## Premises

- TiSi$_2$ on n-Si, donor density $N=$ 2 × 10²⁰ cm$^{-3}$, zero bias. Donors are fully ionised and the layer $0<x<W$ is fully depleted; the image force is left out.
- Electron energies count from the bulk band edge, $E=0$. The barrier top at the interface $x=0$ lies at $\phi_B$, an energy, assumed to be 0.6 eV and held fixed as $N$ varies.
- $\varepsilon=\varepsilon_r\varepsilon_0$ with $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute, 300 K).
- Model valley: an ellipsoid with principal axes $x$ (current), $y$, $z$ and assumed masses $m_x=$ 0.2 $m_e$, $m_y=$ 0.2 $m_e$, $m_z=$ 0.9 $m_e$.
- $\rho_c=A/T$, where $T$ is the WKB transmission at $E=0$ and $k_y=k_z=0$ (measured from the valley centre), and $A$ is the prefactor.

With $q>0$, Poisson's equation for the electron energy is $U''=q^2N/\varepsilon$. With $U(W)=U'(W)=0$ and $U(0)=\phi_B$,

$$U=\phi_B\left(1-\frac{x}{W}\right)^2,\qquad W=\sqrt{\frac{2\varepsilon\phi_B}{q^2N}}.$$

## Wrong attempt

**This attempt is wrong.**

1. Density-of-states mass of the valley: $m_d=(m_xm_ym_z)^{1/3}=$ 0.330 $m_e$.
2. Decay constant: $\kappa=\sqrt{2m_dU}/\hbar$.
3. $T=\exp\left(-2\int_0^W\kappa\,dx\right)=\exp(-\phi_B/E_d)$, with $E_d=\dfrac{q\hbar}{2}\sqrt{\dfrac{N}{m_d\varepsilon}}=$ 134 meV.
4. Wrong answer: $\rho_c=A\,e^{\phi_B/E_d}$, with exponent 4.49 and doping slope $-\phi_B/(2E_d)=$ −2.25, apart from the prefactor.

## Symptom

Double $m_z$ at fixed $m_x$, $m_y$. The wrong exponent grows by the factor $2^{1/6}$. Yet at $k_y=k_z=0$ the envelope equation is

$$-\frac{\hbar^2}{2m_x}\psi''+U\psi=E\psi,$$

which does not contain $m_z$. The transmission cannot change.

## Faulty line

Line 2. The mass $m_d$ comes from counting states in the volume of the ellipsoid. Decay along $x$ is set by the coefficient of $\psi''$, hence by $m_x$.

## Mended derivation

At $E=0$ the envelope equation gives $\kappa=\sqrt{2m_xU}/\hbar$. Then

$$2\int_0^W\kappa\,dx=\frac{2\sqrt{2m_x\phi_B}}{\hbar}\int_0^W\left(1-\frac{x}{W}\right)dx=\frac{W\sqrt{2m_x\phi_B}}{\hbar}.$$

Inserting $W$,

$$\rho_c=A\,e^{\phi_B/E_{00}},\qquad E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m_x\varepsilon}}.$$

Since $E_{00}\propto N^{1/2}$, at fixed $\phi_B$

$$\frac{d\ln\rho_c}{d\ln N}=\frac{d\ln A}{d\ln N}-\frac{\phi_B}{2E_{00}}.$$

## Size of the error

| | wrong, $m_d$ | mended, $m_x$ |
|---|---|---|
| characteristic energy (meV) | 134 | 172 |
| exponent | 4.49 | 3.50 |
| slope without prefactor | −2.25 | −1.75 |

The exponent and the slope are both too large in magnitude by $\sqrt{m_d/m_x}=$ 1.28. With the same $A$ in both,

$$\frac{\rho_c^{\text{wrong}}}{\rho_c}=\exp\left[\frac{\phi_B}{E_{00}}\left(\sqrt{\frac{m_d}{m_x}}-1\right)\right],$$

which equals 2.71. The slip overstates the contact resistivity by this factor. The number belongs to the model with its assumed barrier and masses.

The plot below shows $\rho_c/A$ against donor density for the wrong and the mended exponent, with the barrier held at 0.6 eV and the valley masses, as well as $\varepsilon_r$, as in the premises. The wrong curve lies higher and falls more steeply, so the overstatement grows towards lower doping.

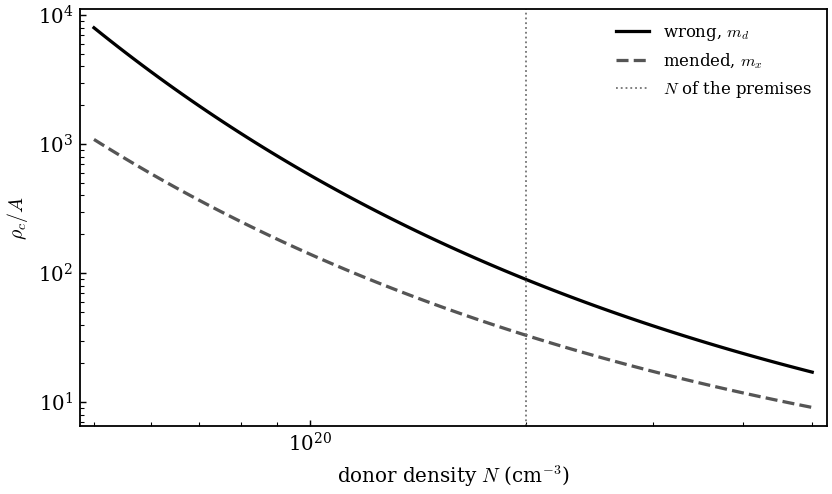

